# Facet kinematics and pinch-off of a growing mesa

The flat top of a faceted ridge narrows during growth when it rises faster than the line in which the planes of its two side facets meet. At constant growth speeds the top then vanishes after a finite time, and the cross-section is triangular from then on. This loss of the top facet is called pinch-off, or closure.

## Premises and conventions

The ridge is straight and uniform along the $y$ axis. Its cross-section lies in the $xz$ plane, with $z$ along the outward normal of the top and $x=0$ at the middle of the initial top. An area in this plane is a volume per unit ridge length.

1. **Shape.** The cross-section is a trapezoid bounded by the top facet, two side facets and the plane $z=0$. At time $t=0$ the top has width $w_0>0$ and height $h_0>0$.
2. **Angle.** The angle $\theta$ lies between the outward normal of the top and the outward normal of either side, with $0<\theta<\pi/2$. It is also the slope angle of the sides. The interior angle of the crystal at an upper edge is $\pi-\theta$.
3. **Motion.** Each facet stays plane, keeps its orientation and advances along its outward normal. The top moves at a constant speed $v_t>0$ and both sides at a constant speed $v_s\ge 0$, measured in the frame of the substrate. No additional facet forms at an edge.
4. **Base.** Beside the ridge, the plane $z=0$ is an inert mask on which nothing grows. The side facets reach down to the mask and advance over it.
5. **Loss of a facet.** A facet whose width has fallen to zero ceases to bound the crystal. Its neighbours then meet directly and keep their speeds.

Steps 6 to 8 of the derivation keep the plane facets of premise 3 but allow the speeds to be unequal or variable.

## Statement

**Width.** While the top exists, its width $w$ changes at the rate

$$\frac{dw}{dt}=\frac{2\,(v_s-v_t\cos\theta)}{\sin\theta}. \tag{1}$$

**Closure.** The top closes if and only if $v_t\cos\theta>v_s$. It does so at the time

$$t_c=\frac{w_0\sin\theta}{2\,(v_t\cos\theta-v_s)}. \tag{2}$$

With the speed ratio $\rho=v_s/v_t$, the thickness added to the top up to closure is

$$\Delta h_c=v_t t_c=\frac{w_0\sin\theta}{2\,(\cos\theta-\rho)}. \tag{3}$$

**After closure.** The apex of the triangular ridge rises at the speed

$$v_a=\frac{v_s}{\cos\theta}<v_t, \tag{4}$$

and the top does not reappear.

**Growth from a beam.** Let a collimated beam, inclined to the top normal by an angle $\alpha\le\pi/2-\theta$, feed an isolated ridge. Let the top and the sides incorporate fixed fractions $\eta_t>0$ and $\eta_s\ge0$ of the atoms that strike them, with no exchange of atoms between facets or with the mask. With $\eta=\eta_s/\eta_t$,

$$\frac{dw}{dt}=-2v_t(1-\eta)\cot\theta,\qquad t_c=\frac{w_0\tan\theta}{2v_t(1-\eta)}\quad(\eta<1). \tag{5}$$

For equal incorporation fractions the width is therefore constant.

**Supply across the edges.** If the top also receives a constant supply of material across its two edges, a sufficiently narrow top closes whatever the speed of the sides. Step 8 gives the limiting width and the closing time.

## Derivation

### Step 1. Facets as moving planes

A plane with unit normal $\mathbf n$ consists of the points $\mathbf r$ for which $\mathbf n\cdot\mathbf r=p$, where $p$ is its signed distance from the origin. A displacement by $v\,dt$ along $\mathbf n$ increases $p$ by $v\,dt$, and a displacement within the plane leaves $p$ unchanged. The normal speed of a facet is thus $dp/dt$.

By premise 2, the outward normals of the top and of the right and left sides have the $(x,z)$ components

$$\mathbf n_t=(0,\,1),\qquad \mathbf n_\pm=(\pm\sin\theta,\ \cos\theta).$$

The crystal lies above the mask and on the inner side of each facet. Its cross-section is the set

$$0\le z\le h(t),\qquad |x|\sin\theta+z\cos\theta\le p(t), \tag{6}$$

where $h$ is the height of the top plane and $p$ now denotes the distance of either side plane from the origin. Premise 3 gives

$$h=h_0+v_t t,\qquad p=p_0+v_s t.$$

The initial right edge, at $(w_0/2,\,h_0)$, lies on the right side plane. This fixes $p_0=\tfrac12 w_0\sin\theta+h_0\cos\theta$.

### Step 2. Motion of the edges

The right upper edge belongs to the top plane and to the right side plane at every instant. Differentiating the two plane equations shows that its velocity $\mathbf u=(u_x,u_z)$ satisfies $\mathbf n_t\cdot\mathbf u=v_t$ and $\mathbf n_+\cdot\mathbf u=v_s$, that is,

$$u_z=v_t,\qquad u_x\sin\theta+u_z\cos\theta=v_s.$$

Since $\sin\theta\neq0$, this linear system has a unique solution. Substituting the first equation in the second gives

$$u_x=\frac{v_s-v_t\cos\theta}{\sin\theta},\qquad u_z=v_t. \tag{7}$$

The left edge is the mirror image of the right one and has the velocity $(-u_x,u_z)$. The width is the difference of their $x$ coordinates, so $dw/dt=2u_x$. This is equation (1).

The two terms of $u_x$ describe separate motions. If the top is held fixed, the advancing side pushes the edge outward at the speed $v_s/\sin\theta$. If the side is held fixed, the rising top makes the edge climb the slope and move inward at the speed $v_t\cot\theta$.

The width itself follows from (6), with $z=h$ and equality in the second condition:

$$w=\frac{2\,(p-h\cos\theta)}{\sin\theta}=2\,(z_a-h)\cot\theta,\qquad z_a=\frac{p}{\cos\theta}. \tag{8}$$

Here $z_a$ is the height at which the two side planes, extended upward, meet on the axis $x=0$. The width is proportional to the distance of the top below this virtual apex. The top rises at $v_t$ and the virtual apex at $v_s/\cos\theta$, so the top narrows when the first of these speeds is the greater.

### Step 3. Closing time and closing thickness

For constant speeds the right side of (1) is constant, and integration from $w(0)=w_0$ gives

$$w(t)=w_0-\frac{2\,(v_t\cos\theta-v_s)}{\sin\theta}\,t. \tag{9}$$

The sign of the bracket distinguishes three cases.

| Speed ratio | Path of each upper edge | Top facet |
|---|---|---|
| $\rho>\cos\theta$ | upward and outward | widens linearly in time |
| $\rho=\cos\theta$ | vertical | keeps the width $w_0$ |
| $\rho<\cos\theta$ | upward and inward | narrows linearly in time |

In the first two cases $w\ge w_0$ for all $t\ge0$, and the top stays open. In the third case (9) has one positive zero, and solving $w(t_c)=0$ gives (2). Multiplying by $v_t$ and dividing numerator and denominator by $v_t$ gives (3). The height of the ridge at closure is $h_c=h_0+\Delta h_c$.

The inequality $v_t>v_s$ does not suffice for closure. In the interval $\cos\theta<\rho<1$ the top is the faster facet and nevertheless widens.

The denominator of (3) decreases as $\rho$ increases. The closing thickness therefore has its least value, $\tfrac12w_0\tan\theta$, for stationary sides, and it grows without bound as $\rho$ approaches $\cos\theta$ from below. Neither $t_c$ nor $\Delta h_c$ depends on $h_0$, and both are proportional to $w_0$.

### Step 4. Side facets, base and volume balance

Step 2 requires that the side facets exist. Each has the slant length $\ell=h/\sin\theta$, which is positive at $t=0$ and increases with $h$. The sides thus persist throughout the interval $0\le t\le t_c$.

The base width $b$ follows from (6) at $z=0$:

$$b=\frac{2p}{\sin\theta}=w+2h\cot\theta,\qquad \frac{db}{dt}=\frac{2v_s}{\sin\theta}. \tag{10}$$

For $v_s>0$ the base spreads over the mask, whether the top narrows or widens.

The area of the trapezoid is

$$A=\tfrac12h\,(w+b)=hw+h^2\cot\theta.$$

Differentiating with $dh/dt=v_t$ gives

$$\frac{dA}{dt}=v_t w+h\,\frac{dw}{dt}+2hv_t\cot\theta.$$

By (1), the middle term equals $2hv_s/\sin\theta-2hv_t\cot\theta$. The terms in $\cot\theta$ cancel, which leaves

$$\frac{dA}{dt}=v_t w+2v_s\ell. \tag{11}$$

The volume gained per unit time is the sum, over the facets, of facet area times normal speed. Because $h>0$, the calculation can be reversed: imposing (11) as a volume balance and solving for $dw/dt$ returns (1).

Both $w$ and $\ell$ are linear in time, so their averages up to closure are the means of their end values, $w_0/2$ and $(h_0+h_c)/(2\sin\theta)$. Integrating (11) then gives the area added up to closure,

$$\Delta A=\tfrac12w_0\,\Delta h_c+\frac{v_s t_c\,(h_0+h_c)}{\sin\theta}. \tag{12}$$

The first term is the material incorporated through the top. It fills the triangle of base $w_0$ and height $\Delta h_c$ enclosed by the straight paths of the two edges. The second term is the material incorporated through the two sides.

### Step 5. Growth after closure

At $t=t_c$, equation (8) gives $z_a=h$, so the virtual apex has become a real one. By premise 5 the sides now meet directly and keep the speed $v_s$. The apex lies on both side planes and rises at $dz_a/dt=v_s/\cos\theta$. Dividing the closure condition $v_t\cos\theta>v_s$ by $\cos\theta$ shows that this speed is less than $v_t$, which proves (4).

If the top plane is continued beyond $t_c$ at its former speed, its height above the apex is

$$h-z_a=\left(v_t-\frac{v_s}{\cos\theta}\right)(t-t_c)>0\qquad(t>t_c).$$

It lies outside the crystal and cuts nothing from it. The same argument applies to a horizontal plane that starts from the apex at any later time, so a top facet of speed $v_t$ cannot reopen.

The height of the ridge at any time is therefore $H=\min(h,z_a)$. It is continuous at $t_c$, where its rate of increase drops from $v_t$ to $v_a$. After closure the cross-section is a triangle of base $2H\cot\theta$ and area $H^2\cot\theta$.

### Step 6. Unequal and time-dependent speeds

Let the right and left side planes lie at distances $p_R$ and $p_L$ from the origin and move at speeds $v_R\ge0$ and $v_L\ge0$. The upper edges are then at

$$x_R=\frac{p_R-h\cos\theta}{\sin\theta},\qquad x_L=-\frac{p_L-h\cos\theta}{\sin\theta}.$$

Their midpoint is $x_m=(p_R-p_L)/(2\sin\theta)$. Measuring $x$ from $x_m$ turns the equations of both side planes into the symmetric form (6), with $p=(p_R+p_L)/2$. The width, height, base width and area are thus those of a symmetric ridge with the mean side speed, while the whole cross-section drifts sideways:

$$v_s=\frac{v_R+v_L}{2},\qquad \frac{dx_m}{dt}=\frac{v_R-v_L}{2\sin\theta}. \tag{13}$$

Step 2 used the speeds at a single instant, so (1) also holds when they vary in time. Closure then occurs at the first time $t_c$ for which

$$\int_0^{t_c}\bigl[v_t(t)\cos\theta-v_s(t)\bigr]\,dt=\tfrac12w_0\sin\theta.$$

If both speeds vary by a common factor, $\rho$ stays constant. Dividing (1) by $dh/dt=v_t$ gives $dw/dh=-2(\cos\theta-\rho)/\sin\theta$, in which time does not appear. The closing thickness is then still given by the last expression in (3), whatever the history of the common factor.

### Step 7. Speeds set by a molecular beam

Let the beam carry $J$ atoms of the growth-limiting species per unit time through unit area normal to its direction. Each incorporated atom adds a volume $\Omega$ to the crystal, and atoms that are not incorporated leave and do not return. The unit vector toward the source has the $(x,y,z)$ components

$$\mathbf s=(\sin\alpha\cos\varphi,\ \sin\alpha\sin\varphi,\ \cos\alpha),$$

where $0\le\alpha<\pi/2$ and the azimuth $\varphi$ is measured from the $x$ axis.

A facet of unit area presents the area $\mathbf n\cdot\mathbf s$ to the beam if this product is positive, and it is in shadow otherwise. A ray that leaves a lit facet toward the source moves away from the convex ridge and upward from the mask, so nothing on an isolated ridge obstructs it. The speeds are therefore

$$v_t=\Omega\eta_tJ\cos\alpha,$$

$$v_{R,L}=\Omega\eta_sJ\,\max\bigl(0,\ \cos\alpha\cos\theta\pm\sin\alpha\sin\theta\cos\varphi\bigr). \tag{14}$$

The least value of the second argument, over all azimuths, is $\cos(\alpha+\theta)$. For $\alpha+\theta\le\pi/2$ it is not negative, and neither side is shadowed. The terms in $\cos\varphi$ then cancel from the mean speed in (13):

$$v_s=\Omega\eta_sJ\cos\alpha\cos\theta=\eta\,v_t\cos\theta. \tag{15}$$

Inserting (15) in (1) and (2) gives (5), and inserting it in (4) gives $v_a=\eta v_t$. These results are independent of $\varphi$, so they hold for a stationary and for a rotating substrate. For $\eta=1$ the smaller mean flux on the two inclined sides puts the ridge on the boundary $\rho=\cos\theta$ of step 3. Closure in this geometry requires $\eta_s<\eta_t$.

For $\alpha+\theta>\pi/2$, the right side is lit during the part $|\varphi|<\varphi_0$ of a turn, where $\cos\varphi_0=-\cot\alpha\cot\theta$. The left side is lit for an equal part. Under uniform rotation the mean of either side speed over a turn is $\Omega\eta_sJg$, with

$$g=\frac1{2\pi}\int_{-\varphi_0}^{\varphi_0}(\cos\alpha\cos\theta+\sin\alpha\sin\theta\cos\varphi)\,d\varphi=\frac{\varphi_0\cos\alpha\cos\theta+\sin\alpha\sin\theta\sin\varphi_0}{\pi}.$$

The same integrand averaged over the whole turn gives $\cos\alpha\cos\theta$. Shadowing removes its negative part, so $g>\cos\alpha\cos\theta$. By step 6, an open top suffers a net loss of width over a complete turn when $\eta<\cos\alpha\cos\theta/g$, and this bound is less than 1.

### Step 8. Supply across the edges

Suppose that each upper edge delivers to the top a constant volume $q>0$ per unit time and unit ridge length, and that this material spreads uniformly over the top. Let $v_0>0$ be the constant speed that the top would have without this supply. Let $v_s$ be the net speed of the sides after any loss to the top, also taken as constant. Then $v_t=v_0+2q/w$, and (1) becomes

$$\frac{dw}{dt}=-\frac{aw+k}{w},\qquad a=\frac{2\,(v_0\cos\theta-v_s)}{\sin\theta},\qquad k=4q\cot\theta.$$

If $aw_0+k>0$, the linear function $aw+k$ is positive at both ends of the interval $0\le w\le w_0$, and hence throughout it. The width then falls monotonically to zero. For $a\ne0$, separating the variables and using $w/(aw+k)=1/a-(k/a)/(aw+k)$ gives

$$t_c=\int_0^{w_0}\frac{w\,dw}{aw+k}=\frac{w_0}{a}-\frac{k}{a^2}\ln\!\left(1+\frac{aw_0}{k}\right). \tag{16}$$

- For $a>0$ every top closes. The closing time is shorter than $w_0/a$, which is (2) with $v_t=v_0$, and it tends to that value as $q\to0$.
- For $a=0$ the integral gives $t_c=w_0^2/(2k)$. A top that would otherwise keep its width now closes.
- For $a<0$ the top closes at the time (16) if $w_0<k/|a|$. It keeps its width if $w_0=k/|a|$ and widens if $w_0>k/|a|$.

Setting $w=0$ in (8), with $p=p_0+v_st_c$, gives the closing thickness

$$\Delta h_c=\tfrac12w_0\tan\theta+\frac{v_st_c}{\cos\theta}.$$

It is finite although $v_t$ diverges as the width goes to zero.

## Illustration: a GaAs ridge with a (001) top and {111} sides

Take a ridge along $[110]$, with the top $(001)$ and the sides $(1\bar11)$ and $(\bar111)$. A twofold rotation about $[001]$ is a symmetry of the zinc-blende structure and exchanges the two sides, so both are given the same incorporation fraction. In a cubic crystal the normal of the plane $(hkl)$ is the direction $[hkl]$. The scalar product of the unit normals of top and side gives

$$\cos\theta=\frac1{\sqrt3},\qquad \sin\theta=\sqrt{\frac23},\qquad \tan\theta=\sqrt2,$$

so that $\theta$ is 54.74°. Equations (1) and (2) become

$$\frac{dw}{dt}=\sqrt6\,v_s-\sqrt2\,v_t,\qquad t_c=\frac{w_0}{\sqrt2\,v_t-\sqrt6\,v_s},$$

and the top closes when $\rho$ is below 0.577.

Let the initial top be 200 nm wide and 50 nm high, and let the beam be inclined by 30° to $[001]$. The model has an assumed top speed $v_t$ of 0.25 nm/s and an assumed incorporation ratio $\eta$ of 0.4, with no supply across the edges. The values that follow belong to this model; GaAs enters through its crystal geometry alone.

The sum $\alpha+\theta$ is 84.7°, less than a right angle, so (15) applies. It gives a mean side speed of 0.0577 nm/s and a speed ratio $\rho$ of 0.231, which is below the threshold. By (1) the top narrows at 0.212 nm/s, and by (2) it closes after 943 s. By (3) it has then gained a thickness of 236 nm, compared with 141 nm for stationary sides. At closure the rate of rise of the ridge drops from 0.25 nm/s to 0.100 nm/s.

| $t/t_c$ | Top width (nm) | Ridge height (nm) | Base width (nm) | Area (nm²) |
|---|---|---|---|---|
| 0 | 200 | 50 | 271 | 1.18 × 10⁴ |
| 1/2 | 100 | 168 | 337 | 3.67 × 10⁴ |
| 1 | 0 | 286 | 404 | 5.77 × 10⁴ |
| 3/2 | 0 | 333 | 471 | 7.83 × 10⁴ |

Up to closure, equation (12) assigns an area of 2.36 × 10⁴ nm² to growth through the top and 2.24 × 10⁴ nm² to growth through the sides. Their sum, 4.60 × 10⁴ nm², equals the difference between the area of the triangle at $t_c$ and that of the initial trapezoid.

The ridge height $H$ has a kink at 943 s, where the top catches up with the virtual apex $z_a$ and the top width $w$ reaches zero. The figure follows these three lengths in time for the model ridge, with $v_t$ fixed at 0.25 nm/s and $\eta$ at 0.4. Before closure the width is proportional to the gap between $z_a$ and $H$, as (8) requires; afterwards the two heights coincide and rise at only 0.100 nm/s.

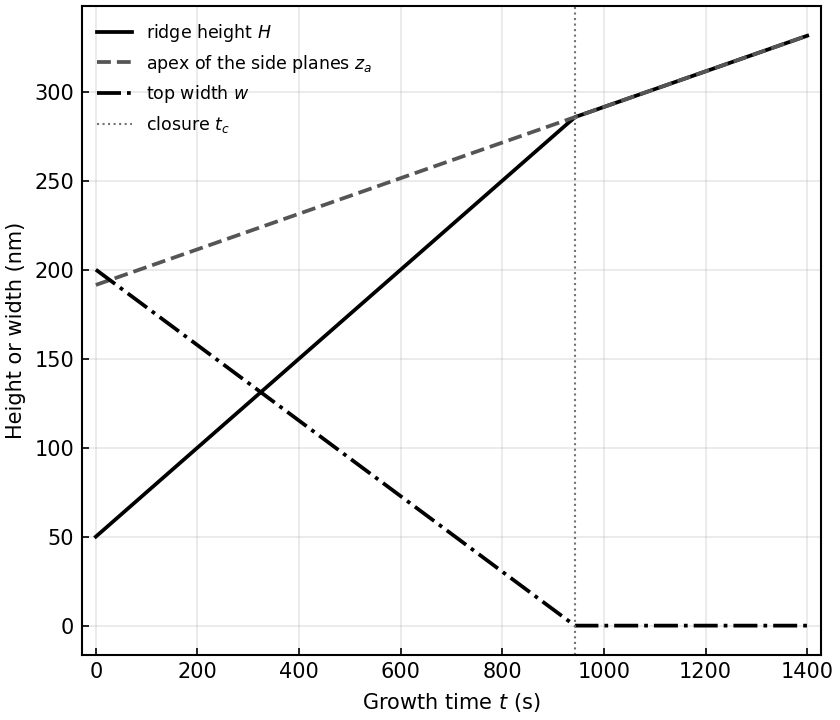

